\section*{Charge amplifier on a cable: finite-gain error and bandwidth}

\subsection*{Circuit and conventions}

An aluminium nitride accelerometer is modelled as a charge source $Q=Sa$, with $a$ the acceleration and $S$ a frequency-independent sensitivity. It feeds the inverting input of an amplifier whose other input is grounded. The capacitances of sensor, cable and amplifier input are lumped, lossless and connected to ground, so they add to $C_{\rm in}=C_s+C_c+C_a$. A capacitor $C_f$ joins the output to the inverting input. The amplifier is linear, draws no input current and has zero output impedance.

Signals vary as $e^{2\pi i f t}$. With $v$ the voltage at the inverting input, $V_{\rm out}=-Av$, and the open-loop gain has a single pole:
\begin{equation}
A=\frac{A_0}{1+if/f_p},\qquad f_t=A_0f_p,\qquad A_0>1 .
\label{eq:amp}
\end{equation}
Since $|A|=1$ at $f=f_t\sqrt{1-A_0^{-2}}$, $f_t$ is the unity-gain frequency for $A_0\gg1$.

The charge delivered to the input node is shared between the capacitors, $Q=C_{\rm in}v+C_f(v-V_{\rm out})$. Eliminating $v$ gives
\begin{equation}
V_{\rm out}=-\frac{Q}{C_f+(C_f+C_{\rm in})/A}.
\label{eq:out}
\end{equation}

\subsection*{Dimensionless groups}

The seven quantities $V_{\rm out}$, $Q$, $C_f$, $C_{\rm in}$, $A_0$, $f$ and $f_t$ involve three independent dimensions: charge, voltage and time. They therefore form four groups, which we take as the normalised response $H=-C_fV_{\rm out}/Q$, the ratio $x=C_{\rm in}/C_f$, $A_0$ and $f/f_t$. With the feedback fraction $\beta=1/(1+x)$, Eqs.~\eqref{eq:amp} and \eqref{eq:out} reduce the three arguments of $H$ to two:
\begin{equation}
H=\frac{1}{1+\epsilon+iu},\qquad
\epsilon=\frac{1}{\beta A_0},\qquad u=\frac{f}{\beta f_t}.
\label{eq:groups}
\end{equation}
This is a low-pass response, $H=H_0/(1+if/f_c)$, with static value $H_0=1/(1+\epsilon)$. Its static gain error $\delta=1-H_0$ and half-power bandwidth $f_c$ are
\begin{equation}
\delta=\frac{\epsilon}{1+\epsilon},\qquad
f_c=\beta f_t(1+\epsilon)=f_t\frac{C_f}{C_f+C_{\rm in}}+f_p .
\label{eq:main}
\end{equation}
Two products follow:
\begin{equation}
H_0f_c=\beta f_t,\qquad \delta\,f_c=f_p .
\label{eq:products}
\end{equation}
By the first, the estimate $f_c\approx f_tC_f/(C_f+C_{\rm in})$ is low by the fraction $\delta$. By the second, for a given amplifier any change of capacitance that halves the bandwidth doubles the static error.

\subsection*{Large and small loop gain}

The static loop gain is $\beta A_0=1/\epsilon$. Expanding $H_0$ at both ends gives
\begin{equation}
V_{\rm out}=
\begin{cases}
-\dfrac{Q}{C_f}\left[1-\epsilon+O(\epsilon^2)\right], & \epsilon\ll1,\\[2ex]
-\dfrac{A_0Q}{C_f+C_{\rm in}}\left[1-\dfrac1\epsilon+O(\epsilon^{-2})\right], & \epsilon\gg1 .
\end{cases}
\end{equation}
For small $\epsilon$ the feedback capacitor sets the gain, and the cable enters through the correction. For large $\epsilon$ the circuit amplifies the voltage $Q/(C_f+C_{\rm in})$ by its open-loop gain, and the cable enters at leading order. The crossover $\epsilon=1$ lies at $C_{\rm in}=(A_0-1)C_f$, where $\delta=1/2$ and $f_c=2f_p$.

\subsection*{Small and large input capacitance}

At fixed $A_0$, Eq.~\eqref{eq:main} expands as
\begin{equation}
\frac{f_c}{f_t}=
\begin{cases}
1+\dfrac1{A_0}-x+O(x^2), & x\ll1,\\[2ex]
\dfrac1{A_0}+\dfrac1x-\dfrac1{x^2}+O(x^{-3}), & x\gg1 .
\end{cases}
\end{equation}
For $A_0\gg1$ there are thus three regimes, with crossovers at $x=1$, where $\beta=1/2$, and at $x=A_0-1$:
\begin{itemize}
\item For $x\ll1$, $f_c\approx f_t$, and $\delta$ approaches its floor $1/(A_0+1)$.
\item For $1\ll x\ll A_0$, $f_c\approx f_t/x$ and $\delta\approx x/A_0$.
\item For $x\gg A_0$, $f_c\approx f_p$, and the static output falls as $1/C_{\rm in}$.
\end{itemize}

\subsection*{Low and high frequency}

With $\nu=f/f_c$, the magnitude is $|H|=H_0/\sqrt{1+\nu^2}$ and the phase of $H$ is $\varphi=-\arctan\nu$. On either side of the crossover $\nu=1$,
\begin{align}
\frac{|H|}{H_0}&=1-\frac{\nu^2}{2}+O(\nu^4), &
\varphi&=-\nu+\frac{\nu^3}{3}+O(\nu^5), & \nu&\ll1,\\
\frac{|H|}{H_0}&=\frac1\nu-\frac{1}{2\nu^3}+O(\nu^{-5}), &
\varphi&=-\frac\pi2+\frac1\nu+O(\nu^{-3}), & \nu&\gg1 .
\end{align}

The static and dynamic errors have two crossovers of their own. In the complex error $1/H-1=\epsilon+iu$, the two parts are equal in size at $f=f_p$. In the magnitude, $|H|^{-2}-1=\epsilon(2+\epsilon)+u^2$, they are equal at
\begin{equation}
f_*=\beta f_t\sqrt{\epsilon(2+\epsilon)}
=f_t\sqrt{\frac{2\beta}{A_0}}\left[1+\frac\epsilon4+O(\epsilon^2)\right].
\end{equation}
Because $\epsilon^2<\epsilon(2+\epsilon)<(1+\epsilon)^2$, the order is $f_p<f_*<f_c$. The dynamic term is in quadrature with the static one, so by the triangle inequality, replacing $A$ by $|A|$ in Eq.~\eqref{eq:out} overstates the loss of magnitude at any $f>0$.

\subsection*{A resistor across the feedback capacitor}

A parallel resistor $R_f$ adds one group, $r=f_R/f_t$, with $f_R=1/(2\pi R_fC_f)$. In Eq.~\eqref{eq:out} it replaces $C_f$ by $C_f(1-if_R/f)$. Keeping the definition of $H$ and collecting powers of $f$,
\begin{equation}
H=\frac{1/D}{1+i\,(f-f_0^2/f)/B},
\end{equation}
where
\begin{equation}
D=1+\epsilon+r,\qquad B=D\beta f_t,\qquad
f_0^2=\beta f_tf_R\left(1+\frac1{A_0}\right).
\end{equation}
The response is now a band-pass with peak $1/D$ at $f_0$. For $r\ll1+\epsilon$ the peak approaches $H_0$, so $\delta$ becomes the mid-band error. The half-power frequencies solve $|f-f_0^2/f|=B$:
\begin{equation}
f_\pm=\frac B2\left(\sqrt{1+4\eta}\pm1\right),\qquad
\eta=\frac{f_0^2}{B^2}=\frac{r\,(1+x+\epsilon)}{(1+\epsilon+r)^2}.
\end{equation}
Their limits are
\begin{align}
f_+&=B\left[1+\eta+O(\eta^2)\right],\quad
f_-=\frac{f_0^2}{B}\left[1-\eta+O(\eta^2)\right], & \eta&\ll1,\\
f_\pm&=f_0\left[1\pm\frac{1}{2\sqrt\eta}+\frac1{8\eta}+O(\eta^{-2})\right], & \eta&\gg1 .
\end{align}
As $R_f\to\infty$, $\eta\to0$ and $f_+\to f_c$. The largest $\eta$, reached at $r=1+\epsilon$, is $(1+x+\epsilon)/[4(1+\epsilon)]$, so the narrow band $\eta\gg1$ requires both $x$ and $A_0$ to be large.

In $s=2\pi if$ the poles obey $s^2+2\pi Bs+(2\pi f_0)^2=0$. They are complex, and the circuit rings, for $\eta>1/4$, that is for $r_-<r<r_+$ with
\begin{equation}
r_\pm=\left(\sqrt{1+x+\epsilon}\pm\sqrt x\right)^2 .
\end{equation}

\subsection*{Numbers for the accelerometer}

The cable has $C_c=$ 100 pF and the acceleration amplitude is 10 m/s$^2$. We assume $S=$ 0.01 pC per m/s$^2$, $C_s=$ 8 pF, $C_a=$ 2 pF, $C_f=$ 1 pF, $A_0=$ 20000 and $f_t=$ 2 MHz. The results are those of this model, taken first without $R_f$.

Here $x=$ 110, which lies in the middle regime. The static output has magnitude 99.45 mV against 100.0 mV for infinite gain, an error $\delta=$ 0.552 \%. The bandwidth is $f_c=$ 18.12 kHz, and the estimate $\beta f_t$ gives 18.02 kHz. The crossover $\epsilon=1$ would need $C_{\rm in}=$ 20.0 nF.

The bandwidth $f_c$ and its estimate $\beta f_t$, plotted against $x$ for $A_0=$ 20000 and $f_t=$ 2 MHz, agree closely as long as $x\ll A_0$. Both stay near $f_t$ for $x\ll1$ and fall as $1/x$ in the middle regime, which contains the accelerometer at $x=$ 110. At $\epsilon=1$ the estimate is only half the bandwidth, and beyond this crossover it keeps falling while $f_c$ levels off at $f_p=$ 0.1 kHz.

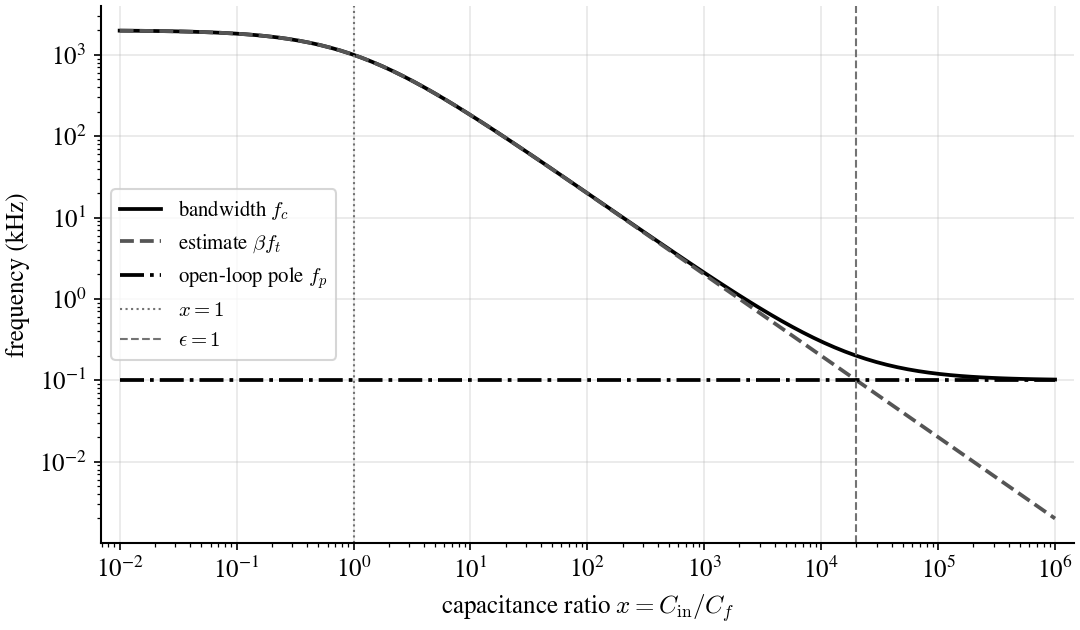

The error crossovers are $f_p=$ 100 Hz and $f_*=$ 1.90 kHz. At 1 kHz the magnitude is low by 0.703 \% and the phase lags by 3.16 degrees; using $|A|$ in Eq.~\eqref{eq:out} would give a loss of 5.28 \%.

Varying the cable with everything else fixed gives the following values; the last row lies beyond $\epsilon=1$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$C_c$ (nF) & static $|V_{\rm out}|$ (mV) & $\delta$ (\%) & $\beta f_t$ (kHz) & $f_c$ (kHz)\\
\hline
0.01 & 99.9 & 0.105 & 95.2 & 95.3\\
0.1 & 99.4 & 0.552 & 18.0 & 18.1\\
1 & 95.2 & 4.81 & 1.98 & 2.08\\
10 & 66.6 & 33.4 & 0.200 & 0.300\\
100 & 16.7 & 83.3 & 0.0200 & 0.120\\
\hline
\end{tabular}
\end{center}

On the 100 pF cable, an assumed $R_f=$ 10 G$\Omega$ gives real poles and a pass band from 15.8 Hz to 18.1 kHz, peaking at 536 Hz. Ringing would set in on lowering $R_f$ to 34.8 M$\Omega$, where $r=r_-$.

\subsection*{Choosing the feedback capacitor}

In the limit $R_f\to\infty$, Eq.~\eqref{eq:products} merges the requirements $\delta\le\delta_{\max}$ and $f_c\ge f_{\min}$ into one, $\delta\le d$ with $d=\min(\delta_{\max},f_p/f_{\min})$. Bandwidth is the stricter requirement when $f_{\min}>f_p/\delta_{\max}$. For $1/(A_0+1)<d<1$, solving Eq.~\eqref{eq:main} for $C_f$ gives
\begin{equation}
C_f\ge\frac{(1-d)\,C_{\rm in}}{d\,(A_0+1)-1}.
\end{equation}
At this bound the static output has its largest allowed magnitude, $(1-d)|Q|/C_f$, which scales as $1/C_{\rm in}$.

For targets of $\delta_{\max}=$ 1 \% and $f_{\min}=$ 30 kHz on the 100 pF cable, $f_p/\delta_{\max}=$ 10 kHz, so bandwidth decides. The model then needs $C_f\ge$ 1.67 pF and delivers at most 59.7 mV.